Dear colleague,

The potential at a site of a neutralised lattice of like charges is the analytic continuation of the divergent sum over the bare charges. I will show you this first for one charged sheet per period, where everything has a closed form, and then for point charges, ending with the face-centred cubic (fcc) lattice.

I use SI units and fixed charges in vacuum. Let $L$ be a Bravais lattice in $d$ dimensions with primitive cell volume $V$. Its dual $L^*$ consists of the vectors $\mathbf K$ for which $\mathbf K\cdot\mathbf R$ is an integer for all $\mathbf R$ in $L$. The dual has cell volume $1/V$, and the reciprocal-lattice vectors are $2\pi\mathbf K$. The Epstein zeta function is

$$Z_L(s)={\sum_{\mathbf R}}' R^{-s},\qquad \operatorname{Re}s>d, \tag{1}$$

where $R=|\mathbf R|$ and the prime omits the origin. I take the potential of the neutralised lattice to be periodic with zero cell average. The *site potential* is what remains at a site after its own bare potential is subtracted.

## One sheet per period

Place sheets of charge $\sigma$ per unit area at $x=na$, with $n$ an integer, in a uniform background of density $-\sigma/a$. Between the sheets Poisson's equation reads $\phi''=\sigma/(\varepsilon_0a)$. Its periodic solution with zero average is

$$\phi(x)=\frac{\sigma}{2\varepsilon_0}\left(\frac{x^2}{a}-x+\frac a6\right),\qquad 0\le x\le a. \tag{2}$$

The slope jumps by $-\sigma/\varepsilon_0$ at each sheet, as Gauss's law requires. A sheet's bare potential, $-\sigma|x|/(2\varepsilon_0)$, vanishes on the sheet, so the site potential is $\phi(0)=\sigma a/(12\varepsilon_0)$. For an assumed period of 0.5 nm and an assumed 1 elementary charge per nm², this is 0.754 V.

If you add the bare potentials of the other sheets instead, you meet the divergent sum $\sum'|na|$, which is (1) at $s=-1$. For this chain of sites, (1) is a Riemann zeta function:

$$Z_L(s)=2a^{-s}\zeta(s),\qquad Z_{L^*}(s)=2a^{s}\zeta(s).$$

The known properties of $\zeta$ give $Z_L$ a single pole, at $s=1$ with residue $2/a$, and the values $Z_L(0)=-1$ and $Z_L(-1)=-a/6$. The continued sum $-\sigma Z_L(-1)/(2\varepsilon_0)$ therefore equals $\sigma a/(12\varepsilon_0)$, the site potential with the background included.

A third route uses the Fourier coefficients of (2), which are $\sigma/(4\pi^2\varepsilon_0aK^2)$ at $K=n/a\ne0$. Their sum contains $Z_{L^*}(2)=\pi^2a^2/3$, and the three routes agree:

$$\phi(0)=-\frac{\sigma}{2\varepsilon_0}Z_L(-1)=\frac{\sigma}{4\pi^2\varepsilon_0a}Z_{L^*}(2)=\frac{\sigma a}{12\varepsilon_0}. \tag{3}$$

## The theta split for any lattice

Define $\Theta_L(t)=\sum_{\mathbf R}e^{-\pi tR^2}$, with the origin included. Euler's integral for the gamma function gives, for $\operatorname{Re}s>d$,

$$\Lambda_L(s)\equiv\pi^{-s/2}\,\Gamma(s/2)\,Z_L(s)=\int_0^\infty t^{s/2-1}\,[\Theta_L(t)-1]\,dt.$$

Split the integral at any $\tau>0$. Below $\tau$ insert Poisson's summation formula, $\Theta_L(t)=V^{-1}t^{-d/2}\,\Theta_{L^*}(1/t)$, and integrate the $\mathbf K=0$ term and the $-1$ separately. With $\Gamma(\nu,x)=\int_x^\infty u^{\nu-1}e^{-u}du$, the result is

$$\begin{aligned}\Lambda_L(s)={}&{\sum_{\mathbf R}}'\frac{\Gamma\!\left(\frac s2,\pi\tau R^2\right)}{(\pi R^2)^{s/2}}+\frac1V{\sum_{\mathbf K}}'\frac{\Gamma\!\left(\frac{d-s}2,\pi K^2/\tau\right)}{(\pi K^2)^{(d-s)/2}}\\&+\frac{2\tau^{(s-d)/2}}{V(s-d)}-\frac{2\tau^{s/2}}{s}.\end{aligned} \tag{4}$$

The terms of both sums are entire in $s$ and fall off as Gaussians, uniformly on bounded sets of $s$, so the sums are entire. Equation (4) thus continues $Z_L$ to the whole plane, and by uniqueness of the continuation it is independent of $\tau$. Three properties follow.

1. **The value at zero.** The function $1/\Gamma(s/2)$ is entire and behaves as $s/2$ near zero. It cancels the pole of the last term and leaves $Z_L(0)=-1$.
2. **The pole.** The one remaining pole is at $s=d$, with residue $2\pi^{d/2}/[\Gamma(d/2)V]$. This is the chain's $2/a$ for $d=1$, and $4\pi/V$ for $d=3$.
3. **The functional equation.** Replacing $L,V,s,\tau$ by $L^*,1/V,d-s,1/\tau$ exchanges the two sums, exchanges the last two terms, and multiplies the whole by $V$. Hence

$$\pi^{-s/2}\,\Gamma\!\left(\tfrac s2\right)Z_L(s)=\frac1V\,\pi^{-(d-s)/2}\,\Gamma\!\left(\tfrac{d-s}2\right)Z_{L^*}(d-s). \tag{5}$$

For the chain at $s=-1$, where $\Gamma(-\tfrac12)=-2\sqrt\pi$, equation (5) becomes $-2\pi Z_L(-1)=Z_{L^*}(2)/(\pi a)$, which is the middle equality of (3). You can also check (4) against the closed form. With $\tau=1/a^2$ it reads

$$-\frac{2\pi Z_L(-1)}{a}=1+2\sum_{n\ge1}\left[\sqrt\pi\,n\,\Gamma\!\left(-\tfrac12,\pi n^2\right)+\frac{e^{-\pi n^2}}{\pi n^2}\right].$$

Stopping at $n=1$ gives 1.0471965, and stopping at $n=2$ gives 1.0471976. The closed form is $\pi/3$, or 1.0471976.

## Point charges in three dimensions

Set $d=3$ and $s=1$, so that $\Lambda_L(1)=Z_L(1)$. Since $\Gamma(\tfrac12,x)=\sqrt\pi\operatorname{erfc}\sqrt x$ and $\Gamma(1,x)=e^{-x}$, equation (4) becomes

$$Z_L(1)={\sum_{\mathbf R}}'\frac{\operatorname{erfc}(\sqrt{\pi\tau}\,R)}{R}+\frac1{\pi V}{\sum_{\mathbf K}}'\frac{e^{-\pi K^2/\tau}}{K^2}-\frac1{V\tau}-2\sqrt\tau. \tag{6}$$

To identify this as a site potential, consider the Ewald sum

$$\psi(\mathbf r)=\sum_{\mathbf R}\frac{\operatorname{erfc}(\sqrt{\pi\tau}\,|\mathbf r-\mathbf R|)}{|\mathbf r-\mathbf R|}+\frac1{\pi V}{\sum_{\mathbf K}}'\frac{e^{-\pi K^2/\tau}}{K^2}\,e^{2\pi i\mathbf K\cdot\mathbf r}-\frac1{V\tau}.$$

The Fourier transform of $\operatorname{erfc}(\sqrt{\pi\tau}\,r)/r$ is $(1-e^{-\pi K^2/\tau})/(\pi K^2)$, which tends to $1/\tau$ at $K=0$. So $\psi$ has zero average, and its other Fourier coefficients are $1/(\pi VK^2)$. It therefore solves

$$\nabla^2\psi=-4\pi\Big[\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)-\frac1V\Big],$$

and $q\psi/(4\pi\varepsilon_0)$ is the potential of charges $q$ in a background of density $-q/V$.

Now subtract $1/r$ and let $r\to0$. The $\mathbf R=0$ term leaves $-2\sqrt\tau$, and $\psi-1/r$ tends to (6). The site potential is thus $qZ_L(1)/(4\pi\varepsilon_0)$.

The electrostatic energy is half the sum of charge times potential, with the point self-energies removed. The uniform background contributes nothing to this sum, because the potential averages to zero. The energy per charge is then

$$E=\frac{q^2Z_L(1)}{8\pi\varepsilon_0}=-\frac{Mq^2}{4\pi\varepsilon_0r_s},\qquad M=-\tfrac12r_sZ_L(1),$$

where $r_s$ is the Wigner–Seitz radius, defined by $\tfrac43\pi r_s^3=V$, and $M$ is the jellium constant. For the simple cubic lattice of edge $a$, equation (6) with $\tau=1/a^2$ and six shells in each sum gives $aZ_L(1)=$ -2.837297 and $M=$ 0.880059.

## The fcc value from the bcc sum

The fcc lattice of cube edge $a$ has $V=a^3/4$. Its dual consists of the points $(h,k,l)/a$ with integers $h,k,l$ all even or all odd, a body-centred cubic (bcc) lattice of cube edge $2/a$. Write $B(s)$ for the zeta function of the bcc lattice of unit edge, so that $Z_{L^*}(2)=a^2B(2)/4$. Equation (5) at $s=1$ gives

$$Z_{\rm fcc}(1)=\frac{Z_{L^*}(2)}{\pi V}=\frac{B(2)}{\pi a}.$$

The unit bcc lattice has cell volume $1/2$, and its dual consists of the integer triples with even sum. For this pair, (4) at $s=2$ reads

$$\frac{B(2)}{\pi}={\sum_{\mathbf R}}'\frac{e^{-\pi\tau R^2}}{\pi R^2}+2{\sum_{\mathbf K}}'\frac{\operatorname{erfc}(\sqrt{\pi/\tau}\,K)}{K}-\frac4{\sqrt\tau}-\tau.$$

I take $\tau=3/2$, start from the last two terms, and add one shell of each lattice at a time.

| Shell | $R^2$ (number of points) | $K^2$ (number of points) | Running value of $B(2)/\pi$ |
|---|---|---|---|
| none | – | – | -4.765986 |
| 1 | 3/4 (8) | 2 (12) | -4.602446 |
| 2 | 1 (6) | 4 (6) | -4.585034 |
| 3 | 2 (12) | 6 (24) | -4.584869 |
| 4 | 11/4 (24) | 8 (12) | -4.584863 |
| 5 | 3 (8) | 10 (24) | -4.584862 |

Thus $B(2)=$ -14.40377 and $aZ_{\rm fcc}(1)=$ -4.58486. Applying (6) directly to the fcc lattice, with $\tau=2/a^2$ and five shells in each sum, also gives -4.58486.

The jellium constant is $M=$ 0.895874, so at equal density the fcc lattice has a lower energy than the simple cubic one. For positive elementary charges and the same assumed length, $a=$ 0.5 nm, the fcc site potential is −13.2 V and the energy per charge is −6.60 eV.

Compare this with (3). The site potential of the point charges is $qZ_{L^*}(2)/(4\pi^2\varepsilon_0V)$, which is the sheet formula with $q/V$ in place of $\sigma/a$. For the sheets, $s=2$ lies above the pole at $s=1$, so the dual sum converges and is positive. For the point charges, $s=2$ lies below the pole at $s=3$, so the series of positive terms diverges, and the site potential is given by its continuation, which for the fcc lattice is the negative number found above.

The two curves cross zero on opposite sides of $s=2$, at $s=1$ for the sheets and at $s=3$ for the point charges. They are the reciprocals of the dual zeta functions, so that each pole appears as a zero: $1/[2\zeta(s)]$ for the chain of unit period, and $1/B(s)$ for the bcc lattice of unit edge, from (4) with $\tau=3/2$ and three shells in each sum. At $s=2$ you can read off the sign of the site potential, positive for the sheets, where the curve has the value 0.304, and negative for the fcc lattice, where it has the value −0.0694.

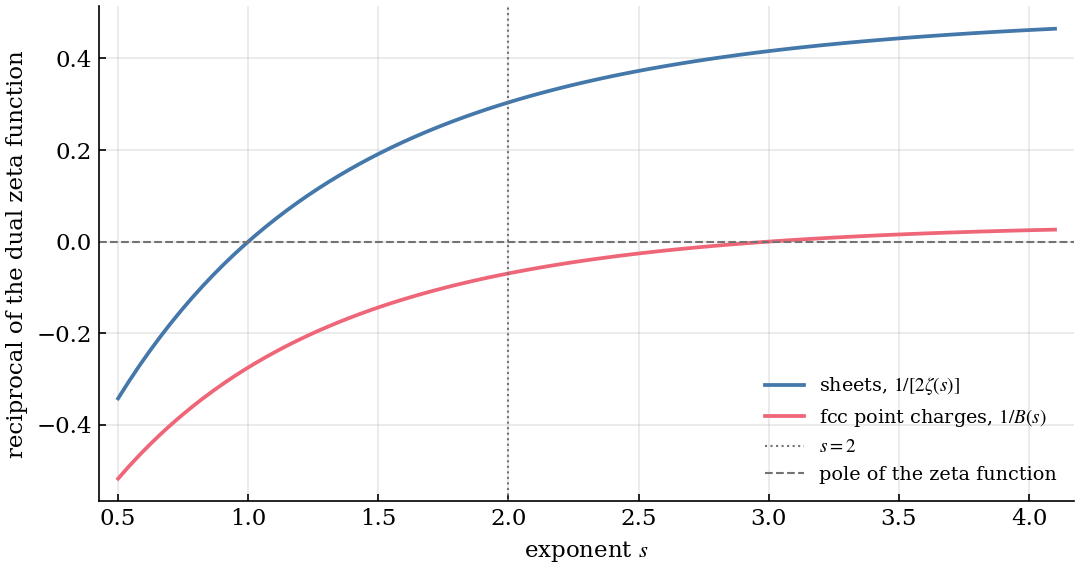

